# Congruent vapour and the least total pressure over a solid

## 1. The two-gas model

Take a pure solid of fixed composition CdTe in contact with an ideal mixture of two gases:

$$\mathrm{CdTe(s)} \rightleftharpoons \mathrm{Cd(g)} + \tfrac12\,\mathrm{Te_2(g)}.$$

Two gas species are the fewest that leave a composition to vary, since with one species the equilibrium constant fixes the pressure. The temperature $T$ is fixed, the chemical potential $\mu_s$ of the solid is taken as independent of pressure, and the model has no second condensed phase.

Call the partial pressures $a$ (Cd) and $b$ (Te₂), so the total pressure is $P=a+b$. Each gas has $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $R$ is the gas constant and $p^\circ$ the standard pressure. The reaction Gibbs energy is then

$$\Delta_rG=\mu_{\mathrm{Cd}}+\tfrac12\mu_{\mathrm{Te_2}}-\mu_s=RT\ln\frac{Q}{K},\qquad Q=\frac{a}{p^\circ}\left(\frac{b}{p^\circ}\right)^{1/2}. \tag{1}$$

Here $K=\exp(-\Delta_rG^\circ/RT)$ is dimensionless, and equilibrium means $Q=K$.

For the numbers, take $T$ = 950 K, $p^\circ$ = 100 kPa and an assumed equilibrium constant $K$ = 10⁻⁶. All numerical results belong to this model and are not measured properties of cadmium telluride.

> **Predict.** You double the cadmium pressure and let equilibrium return. What happens to the tellurium pressure? Can you make the total pressure as small as you like?

## 2. Finding the minimum

Squaring $Q=K$ gives

$$b=\frac{K^2(p^\circ)^3}{a^2},\qquad P=a+\frac{K^2(p^\circ)^3}{a^2}. \tag{2}$$

Doubling $a$ divides $b$ by four. The total pressure grows without bound both as $a\to0$ and as $a\to\infty$, so it has a positive minimum in between.

> **Predict.** Does the minimum lie at equal partial pressures? Compare the changes in $a$ and $b$ when $a$ rises by a small fraction.

A fractional rise $\epsilon$ adds $\epsilon a$ to the cadmium pressure and, to first order, removes $2\epsilon b$ from the tellurium pressure:

$$\frac{dP}{da}=1-\frac{2b}{a}.$$

The changes cancel at $a=2b$. Inserting this into (2) and marking the point with a star,

$$a_*=p^\circ(K\sqrt{2})^{2/3},\qquad b_*=\tfrac12a_*,\qquad P_{\min}=\tfrac32\,p^\circ(K\sqrt{2})^{2/3}. \tag{3}$$

The model gives $a_*$ = 12.6 Pa, $b_*$ = 6.30 Pa and $P_{\min}$ = 18.9 Pa. Equal partial pressures give the larger total $2p^\circ K^{2/3}$ = 20 Pa.

To prove that the minimum is global, put $u=a/a_*$. Then $b=a_*/(2u^2)$, and

$$\frac{P}{P_{\min}}=\frac{2u+u^{-2}}{3}=1+\frac{(u-1)^2(2u+1)}{3u^2}. \tag{4}$$

The last term vanishes at $u=1$ and is positive for every other $u>0$.

> **Predict.** You seal the solid in an evacuated vessel and heat it to $T$. Which value of $u$ does the gas reach?

## 3. The sealed vessel

Decomposing an amount $\xi$ of solid releases $\xi$ of Cd and $\xi/2$ of Te₂. In a fixed volume $V$, decomposition therefore leaves the cadmium excess

$$E=a-2b=(n_{\mathrm{Cd}}-2n_{\mathrm{Te_2}})\frac{RT}{V}$$

unchanged, where the $n$ are amounts of gas. At equilibrium with the solid,

$$E=a_*\,(u-u^{-2}). \tag{5}$$

The right side has the positive slope $a_*(1+2u^{-3})$ and runs from $-\infty$ to $+\infty$. Each excess thus selects one equilibrium state.

An evacuated vessel starts with $E=0$, so it reaches $u=1$. Its vapour contains one Te atom for each Cd atom, as the solid does. A vapour with the elemental composition of the solid is called **congruent**, and we have shown that it is the vapour of least total pressure. An initial charge of either gas makes $E\ne0$ and, by (4) and (5), raises the equilibrium total pressure.

These conclusions require that some solid remains. In an evacuated volume of 1000 cm³, the initial amount of solid must exceed $\xi=a_*V/(RT)$ = 1.60 × 10⁻⁶ mol.

> **Predict.** Now prescribe a total pressure above $P_{\min}$. How many gas compositions can coexist with the solid?

## 4. Two states at each higher pressure

With $r=P/P_{\min}>1$, equation (4) becomes

$$2u^3-3ru^2+1=0.$$

The cubic is positive at $u=0$, negative at $u=1$ and positive at large $u$, so one root lies on each side of $u=1$. The substitution $u=r(\tfrac12+\cos\theta)$, with $4\cos^3\theta-3\cos\theta=\cos3\theta$, reduces it to $\cos3\theta=1-2/r^3$. Defining $\theta_0=\tfrac13\arccos(1-2/r^3)$, which lies between $0$ and $\pi/3$, we obtain

$$u_+=r\left(\tfrac12+\cos\theta_0\right),\qquad u_-=r\left[\tfrac12+\cos\left(\tfrac{2\pi}{3}-\theta_0\right)\right]. \tag{6}$$

The third root, with angle $2\pi/3+\theta_0$, is negative and cannot represent a pressure. There are two states: cadmium-rich $u_+$ and tellurium-rich $u_-$. They merge into the congruent state as $r\to1$.

The total pressure climbs on both sides of its minimum at $u=1$, so the level line of a prescribed pressure, here 50 Pa, crosses it twice. The plot shows the equilibrium pressures $a$, $b$ and their sum against $u$, at $T$ = 950 K and $K$ = 10⁻⁶. Te₂ supplies most of the pressure at the left crossing, $u_-$, and Cd nearly all of it at the right crossing, $u_+$.

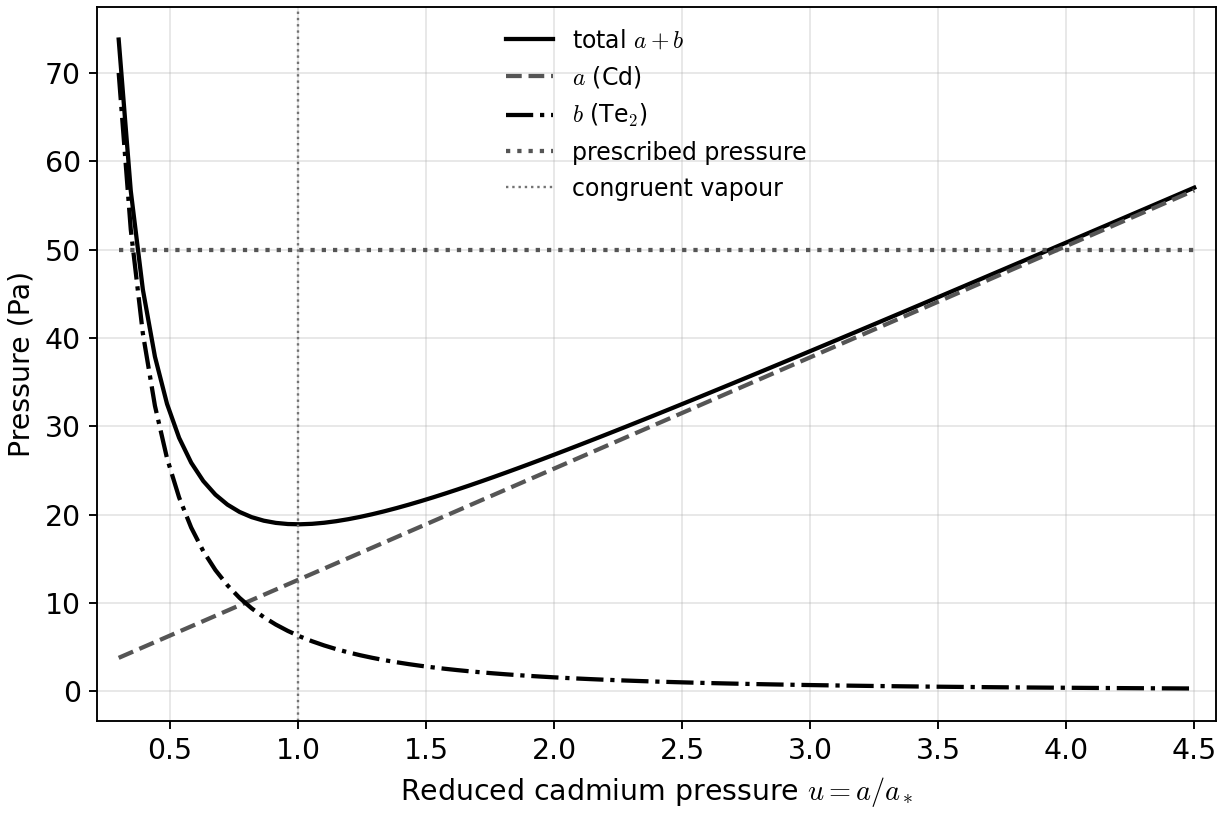

At $P$ = 50 Pa, the model has $r$ = 2.65, $u_-$ = 0.373 and $u_+$ = 3.94.

> **Predict.** The coefficients $1$ and $\tfrac12$ gave mole fractions $\tfrac23$ and $\tfrac13$ at the minimum. What is the rule for arbitrary coefficients?

## 5. The general statement

Keep the premises of Section 1, but let the solid give any number of ideal gases through a single reaction with coefficients $\nu_i>0$. Let $P$ be the sum of their partial pressures, and define

$$\nu=\sum_i\nu_i,\qquad x_i=\frac{p_i}{P},\qquad y_i=\frac{\nu_i}{\nu}.$$

Decomposition into an evacuated vessel yields amounts $\nu_i\xi$, so the $y_i$ are the mole fractions of the congruent vapour. The reaction quotient is

$$Q=\prod_i\left(\frac{p_i}{p^\circ}\right)^{\nu_i}=\left(\frac{P}{p^\circ}\right)^{\nu}\prod_i x_i^{\nu_i}. \tag{7}$$

Setting $Q=K$ gives $P=p^\circ K^{1/\nu}\prod_i x_i^{-y_i}$. Multiplying and dividing by $\prod_i y_i^{y_i}$ separates the dependence on composition:

$$P=P_{\min}\,e^{D},\qquad D=\sum_i y_i\ln\frac{y_i}{x_i}, \tag{8}$$

with

$$\boxed{P_{\min}=p^\circ K^{1/\nu}\prod_i y_i^{-y_i}=p^\circ\,\nu\left[\frac{K}{\prod_i\nu_i^{\nu_i}}\right]^{1/\nu}.} \tag{9}$$

> **Predict.** What sign must $D$ have for (9) to be the minimum? Try proving it from $\ln t\le t-1$.

Apply the inequality with $t=x_i/y_i$:

$$-D=\sum_i y_i\ln\frac{x_i}{y_i}\le\sum_i(x_i-y_i)=0.$$

Hence $D\ge0$. Equality requires $t=1$ in every term, so the minimum is attained at the single composition

$$\frac{p_i}{P_{\min}}=\frac{\nu_i}{\nu},$$

that of the congruent vapour.

## 6. Comparing the two solutions

For the two-gas model, $\nu=\tfrac32$ and $\prod_i\nu_i^{\nu_i}=2^{-1/2}$. Equation (9) gives $\tfrac32p^\circ(K\sqrt{2})^{2/3}$, which is (3).

In the table, $a+b$ comes from the direct solution (2). The last column comes from the general equations (8) and (9), evaluated at the same composition, and the two agree.

| $u$ | $a$ (Pa) | $b$ (Pa) | $a+b$ (Pa) | $x_{\mathrm{Cd}}$ | $D$ | $P_{\min}e^D$ (Pa) |
|---|---|---|---|---|---|---|
| $u_-$ | 4.70 | 45.3 | 50 | 0.094 | 0.973 | 50 |
| 1/2 | 6.30 | 25.2 | 31.5 | 0.200 | 0.511 | 31.5 |
| 1 | 12.6 | 6.30 | 18.9 | 0.667 | 0 | 18.9 |
| 2 | 25.2 | 1.57 | 26.8 | 0.941 | 0.348 | 26.8 |
| $u_+$ | 49.6 | 0.407 | 50 | 0.992 | 0.973 | 50 |

> **Predict.** Does $P_{\min}$ change if you double every coefficient in the reaction?

It does not. Multiplying the reaction by $\lambda>0$ replaces $K$ by $K^\lambda$ and $\nu$ by $\lambda\nu$. Both $K^{1/\nu}$ and the $y_i$ are unchanged, and so is (9). The doubled reaction gives $3p^\circ(K^2/4)^{1/3}$ = 18.9 Pa again.

> **Predict.** A piston holds the gas below $P_{\min}$. Can any choice of composition preserve the solid?

## 7. Below the minimum

Insert (7) into $\Delta_rG=RT\ln(Q/K)$ and eliminate $K$ with (9):

$$\Delta_rG=\nu RT\left[\ln\frac{P}{P_{\min}}-D\right]. \tag{10}$$

For $P<P_{\min}$ the logarithm is negative and $D\ge0$, so $\Delta_rG<0$ at every composition. In the model at $P$ = 10 Pa, its largest value, reached in the congruent vapour, is −7.54 kJ per mole of CdTe. At fixed temperature and any pressure below $P_{\min}$, decomposition therefore lowers the Gibbs energy until the solid is used up.